Dear colleague,

In a model that puts the full gate capacitance $C_g=cWL$ between gate and source and has no edge capacitance, the flicker noise of the source follower on your shared four-pixel node, referred to input charge, is least when $C_g$ equals the remaining node capacitance, $C_p$ = 2 fF. Here $W$ and $L$ are the gate width and length, and $c$ is the gate capacitance per area. Every other device parameter below is assumed, so the numbers describe a model pixel.

## Which capacitance counts

Take a linear follower that responds instantaneously on the time scale of the readout. Let $C_p$ join the floating gate to ground, $C_g$ join gate to source, and a conductance $g_0$ join source to ground. The small-signal channel current is $g_m(v_g-v_s+v_n)$, with transconductance $g_m$, gate and source voltages $v_g$ and $v_s$, and gate-referred noise voltage $v_n$. For a signal charge $Q$, charge conservation and current balance read

$$Q=C_pv_g+C_g(v_g-v_s),\qquad g_m(v_g-v_s+v_n)=g_0v_s .$$

With the voltage gain $A=g_m/(g_m+g_0)$, eliminating $v_g$ gives

$$v_s=\frac{A\,[\,Q+(C_p+C_g)\,v_n\,]}{C_p+(1-A)C_g}.$$

The conversion gain per elementary charge $q$ is therefore $qA/[C_p+(1-A)C_g]$, in which feedback reduces the gate's share. The noise, however, enters as the charge $(C_p+C_g)v_n$, whatever the value of $A$. Capacitance to the source counts in this noise with the same weight as capacitance to ground.

## Dimensions and sampling

Let $v_n$ have the one-sided spectrum $S_v=K/(WLf)$ at frequency $f$, with $K$ and $c$ independent of geometry and bias. The output passes through a single-pole filter of fixed time constant $\tau$, and you subtract two samples taken a time $t_s$ apart. The reset charge is taken as settled and constant, so it cancels. The signal arrives just after the first sample.

Since $K$ has the dimension of voltage squared times area, $E=cK$ is an energy. The six quantities $K$, $c$, $WL$, $C_p$, $t_s$ and $\tau$ involve four independent dimensions and leave two pure numbers,

$$x=\frac{C_g}{C_p},\qquad r=\frac{t_s}{\tau}.$$

The charge variance $\sigma^2$ must then be $EC_p$ times a function of $x$ and $r$.

Subtraction weights the spectrum by $2(1-\cos 2\pi ft_s)$. With $u=2\pi f\tau$, the filtered voltage variance is $KF(r)/(WL)$, where

$$F(r)=\int_0^\infty\frac{2(1-\cos ru)}{u(1+u^2)}\,du=2(\gamma+\ln r)-e^{-r}\,\mathrm{Ei}(r)-e^{r}\,\mathrm{Ei}(-r).$$

Here $\gamma$ is Euler's constant and Ei the exponential integral. The closed form follows from splitting $1/[u(1+u^2)]$ into $1/u-u/(1+u^2)$ and using the standard cosine integrals. The signal reaches the fraction $1-e^{-r}$ of its final value, so referring the noise to the input gives

$$\sigma^2=EC_p\,\Phi(r)\,\frac{(1+x)^2}{x},\qquad \Phi(r)=\frac{F(r)}{(1-e^{-r})^2}.$$

Because this factorises, the best gate area is independent of the timing. The power series and the asymptotic series of Ei give

$$\Phi\simeq\left(\tfrac32-\gamma-\ln r\right)(1+r)\quad(r\ll1),\qquad \Phi\simeq2(\gamma+\ln r)-\frac{2}{r^2}\quad(r\gg1).$$

Both ends rise logarithmically. Between them, numerical minimisation gives $\Phi$ = 2.62 at $r$ = 0.80. Stretching $t_s$ and $\tau$ together leaves the flicker noise unchanged.

## Gate area

The derivative of $(1+x)^2/x$ is $1-1/x^2$, which changes sign from negative to positive at $x=1$. Hence

$$\boxed{cWL=C_p,\qquad \sigma_0=2\sqrt{EC_p\Phi}}$$

at the minimum, and at any other area

$$\frac{\sigma}{\sigma_0}=\frac{1+x}{2\sqrt x}=\cosh\left(\tfrac12\ln x\right).$$

- **Small gate, $x\ll1$.** The leading term is $1/(2\sqrt x)$, with relative correction $x$. Added area lowers the voltage noise faster than it loads the node.
- **Large gate, $x\gg1$.** The leading term is $\sqrt x/2$, with relative correction $1/x$. In this limit $\sigma\to\sqrt{E\Phi C_g}$, which is independent of $C_p$.
- **Crossover, $x=1$.** The two asymptotes meet, each supplying half of $\sigma_0$. Nearby, $\sigma/\sigma_0\simeq1+(\ln x)^2/8$.

The noise stays within a factor 1.05 of its minimum for $x$ between 0.533 and 1.88.

For numbers I assume $c$ = 5 fF/µm², $K$ = 2 × 10⁻¹⁰ V² µm², $t_s$ = 5 µs, $\tau$ = 1 µs and a gain held at $A$ = 0.9. Then $E$ = 1.00 × 10⁻²⁴ J and $\Phi$ = 4.33. The matched area is 0.400 µm², and $\sigma_0$ is 1.16 electrons rms.

| $x$ | $WL$ (µm²) | Noise (electrons rms) | Conversion gain (µV per electron) |
|---|---|---|---|
| 1/10 | 0.0400 | 2.02 | 71.4 |
| 1/2 | 0.200 | 1.23 | 68.7 |
| 1 | 0.400 | 1.16 | 65.5 |
| 2 | 0.800 | 1.23 | 60.1 |
| 10 | 4 | 2.02 | 36.0 |

The conversion gain keeps rising as the gate shrinks, so maximising it takes you past the noise minimum. Matching the reduced capacitance $(1-A)C_g$ to $C_p$ would instead put you at $x$ = 10 and multiply the noise by 1.74.

## Sharing the node

With the gate rematched at each value of $C_p$, the noise scales as $\sqrt{C_p}$. A target noise $\sigma_t$ thus requires $C_p\le\sigma_t^2/(4E\Phi)$. For half an electron the bound is 0.370 fF, which your node exceeds, so no gate area reaches that target at this $E$ and timing.

Let $n$ pixels share the node, with $C_p=C_0+nC_1$, and define $n_*=C_0/C_1$. Then $\sigma_0\propto\sqrt{1+n/n_*}$. This factor tends to $1+n/(2n_*)$ for $n\ll n_*$ and to $\sqrt{n/n_*}\,[1+n_*/(2n)]$ for $n\gg n_*$.

An assumed fixed part $C_0$ = 0.8 fF leaves $C_1$ = 0.300 fF per pixel and puts the crossover at $n_*$ = 2.67. Your four pixels lie above it, and their matched noise is 1.35 times that of a matched unshared pixel.

## Edge capacitance

Add a gate-edge capacitance $c_eW$ that loads the node without changing $S_v$, and define the length $L_e=c_e/c$. At fixed $L$,

$$\sigma^2=\frac{E\Phi\,[\,C_p+(1+L_e/L)C_g\,]^2}{C_g}.$$

This is the previous function of the variable $(1+L_e/L)C_g$, multiplied by $1+L_e/L$. The match becomes $cWL+c_eW=C_p$, and the least noise is $\sigma_0\sqrt{1+L_e/L}$. The penalty factor tends to $1+L_e/(2L)$ for long gates and to $\sqrt{L_e/L}\,[1+L/(2L_e)]$ for short ones, with the crossover at $L=L_e$.

For assumed values $c_e$ = 0.5 fF/µm and $L$ = 0.8 µm, the crossover length is 0.100 µm. The best width falls from 0.500 to 0.444 µm, and the noise rises to 1.23 electrons.

## Where white noise takes over

Set $c_e=0$ again and vary $W$ at fixed $L$ and bias current $I$. Keep the model's gate-source capacitance $C_g=cWL$, and take the transconductance and thermal noise from the long-channel square law in saturation, with mobility $\mu$ and temperature $T$. The gate-referred thermal spectrum, independent of the flicker noise, is then

$$S_w=\frac{8k_BT}{3g_m},\qquad g_m=g_1\sqrt x,\qquad g_1=\frac{\sqrt{2\mu C_pI}}{L}.$$

The same filter and subtraction give the voltage variance $S_w(1-e^{-r})/(2\tau)$. Referring it to the input and adding the flicker part yields

$$\frac{\sigma^2}{\sigma_0^2}=\frac{(1+x)^2}{4}\left(\frac1x+\frac{\rho}{\sqrt x}\right),\qquad \rho=\frac{4k_BT\,C_p}{3g_1\tau\,(1-e^{-r})\,E\Phi}.$$

The new pure number $\rho$ is the ratio of white to flicker variance at $x=1$. The derivative with respect to $x$ vanishes when

$$\rho=\frac{2(1-x)}{\sqrt x\,(3x-1)}.$$

The right side is positive for $1/3<x<1$ and falls monotonically from infinity to zero there, so each $\rho$ has one optimum. Expanding about the two ends gives:

| Regime | Best $x$ | Least $\sigma^2/\sigma_0^2$ |
|---|---|---|
| $\rho\ll1$ | $1-\rho+2\rho^2$ | $1+\rho-\rho^2/4$ |
| $\rho\gg1$ | $\frac13+\frac{4}{3\sqrt3\,\rho}$ | $\frac{4\sqrt3}{9}\rho+\frac43$ |

I define the crossover by the halfway value $x=2/3$, reached at $\rho=\sqrt{2/3}$.

With assumed values $\mu$ = 300 cm²/(V s), $I$ = 2 µA and $T$ = 300 K, the model has $\rho$ = 0.133, on the flicker side. The optimum moves to $x$ = 0.894, where the total noise is 1.234 electrons, against 1.236 electrons if you keep $cWL=C_p$. At fixed $r$ and fixed $E$, $\mu$ and $T$, the ratio scales as $\rho\propto L\sqrt{C_p/I}/\tau$. Speeding up the readout of your node therefore brings it to the crossover at $\tau$ = 0.162 µs and $t_s$ = 0.812 µs, and still faster readout moves the best gate capacitance towards $C_p/3$.

The plot below shows the input noise against $x$ for four values of $\rho$, with $\sigma_0$ held at 1.16 electrons. Flicker noise alone gives a curve symmetric in $\ln x$ about $C_g=C_p$, and the model pixel, with $\rho$ = 0.133, lies only a little above it. As $\rho$ grows, the minimum rises and moves towards $C_g=C_p/3$, and an oversized gate costs you more.

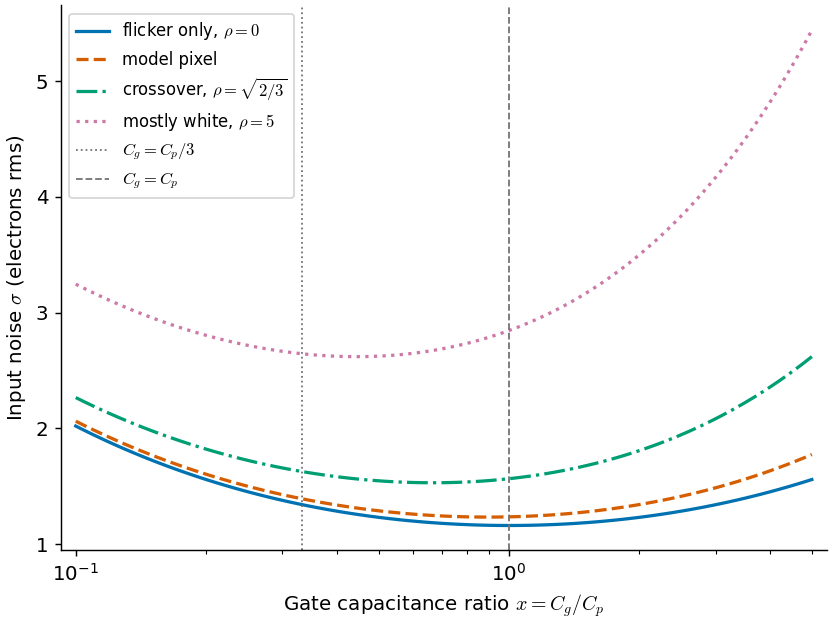

